Appendix: Limits and scaling of coupled interface phonons in a thin sheet

Model and modes

A sheet |z| < W/2 of constant relative permittivity ε_s > 0 lies between identical polar half-spaces. All media are local and isotropic, free carriers are absent, and the fields are electrostatic. The undamped dielectric has

ε_o(ω) = ε_∞ + (ε_0 − ε_∞)ω_T²/(ω_T² − ω²), with ε_0 > ε_∞ > 0.

For in-plane wavevector q > 0, Laplace's equation gives a potential cosh(qz) (even) or sinh(qz) (odd) inside, and decay as exp(−q|z|) outside. Continuity of φ and ε ∂φ/∂z at z = W/2 requires

even: ε_o(ω) = −ε_s tanh(qW/2)
odd: ε_o(ω) = −ε_s coth(qW/2).

Dimensional analysis

The ratio ω/ω_T depends on x = qW, σ = ε_s/ε_∞ and δ = ε_0/ε_∞ − 1. Let ω_L² = (1 + δ)ω_T², the zero of ε_o, and t = tanh(x/2). Solving for ω² gives

u = (ω² − ω_T²)/(ω_L² − ω_T²)
u_e = 1/(1 + σt), u_o = t/(t + σ).

Thus δ drops out of u. Moreover, u_o(σ) = 1 − u_e(1/σ), so each even limit yields an odd one.

Thickness and wavevector

For x → 0, t = x/2 + O(x³), hence

u_e = 1 − σx/2 + O(x²), u_o = x/(2σ) + O(x²).

The even mode tends to ω_L and the odd mode to ω_T. For x → ∞, t = 1 − 2e^(−x) + O(e^(−2x)), hence

u_e,o = 1/(1 + σ) ± 2σe^(−x)/(1 + σ)² + O(e^(−2x)),

with the upper sign for even. Both merge into the single-interface mode, ε_o = −ε_s.

The linear laws meet the plateau 1/(1 + σ) at

x_e = 2/(1 + σ), x_o = 2σ/(1 + σ).

These crossovers sum to 2. At fixed permittivities, halving W doubles both crossover wavevectors.

Permittivity contrast

At fixed x:

σ → 0: u_e = 1 − σt + O(σ²), u_o = 1 − σ/t + O(σ²)
σ → ∞: u_e = 1/(σt) − 1/(σt)² + O(σ⁻³), u_o = t/σ − t²/σ² + O(σ⁻³).

The leading forms meet at σ = 1/t (even) and σ = t (odd), where u = 1/2. For 1/σ ≪ x ≪ 1, u_e ≈ 2/(σx).

Oscillator strength

Since ω/ω_T = √(1 + δu), at fixed u:

δu ≪ 1: ω/ω_T ≈ 1 + δu/2 − δ²u²/8
δu ≫ 1: ω/ω_T ≈ √(δu) [1 + 1/(2δu)].

The leading forms meet at δu = 1.

Numbers for a silicon film

Take W = 3 nm and ε_s = 11.7 (static value, 300 K; compiled value, Ioffe Institute), between layers of a model gate oxide with assumed ε_0 = 4, ε_∞ = 2.5 and ħω_T = 60 meV. The energies below belong to this model.

Then σ = 4.68 and δ = 0.60. The limits are ħω_L = 75.89 meV and, for a single interface, 63.09 meV. The crossovers lie at q_e = 0.117 nm⁻¹ and q_o = 0.549 nm⁻¹.

q (nm⁻¹) | even ħω (meV) | odd ħω (meV)
0.1 | 69.81 | 60.55
0.5 | 64.37 | 62.11
2 | 63.10 | 63.08

The rows lie below both crossovers, between them and above both. A crossover locates the change of regime, not the accuracy of an asymptote: in the first row the linear law gives u_e = 0.298, the full formula 0.589. Because δ < 1 and 0 < u < 1, every mode here has δu < 1.

The mode energy ħω is plotted against q for both parities, with W = 3 nm, ε_s = 11.7, ε_0 = 4, ε_∞ = 2.5 and ħω_T = 60 meV held fixed. The even branch falls and the odd branch rises towards the single-interface energy of 63.09 meV. At its own crossover q_e the even branch is still well above this plateau, and the two branches merge only beyond q_o.

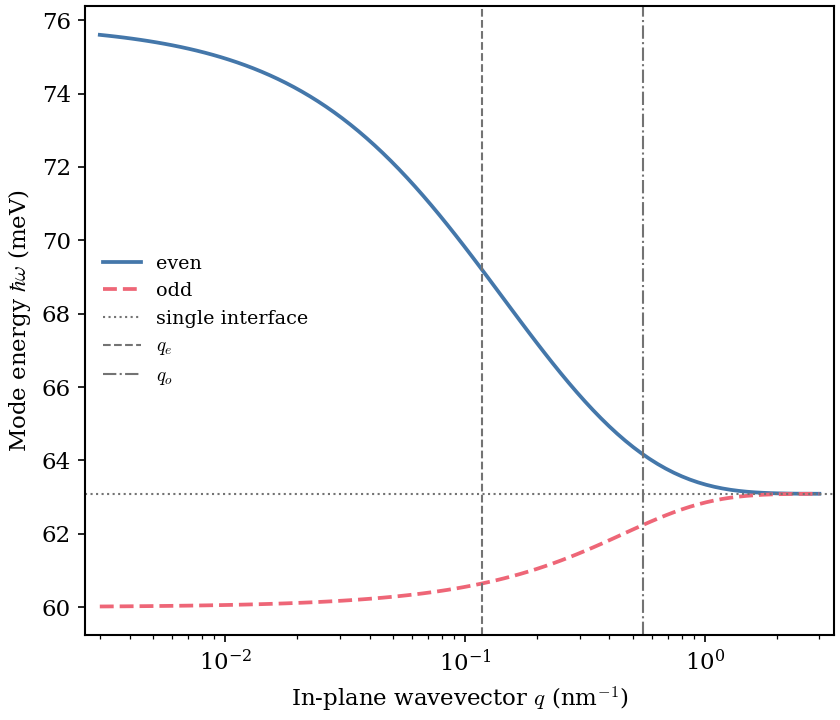

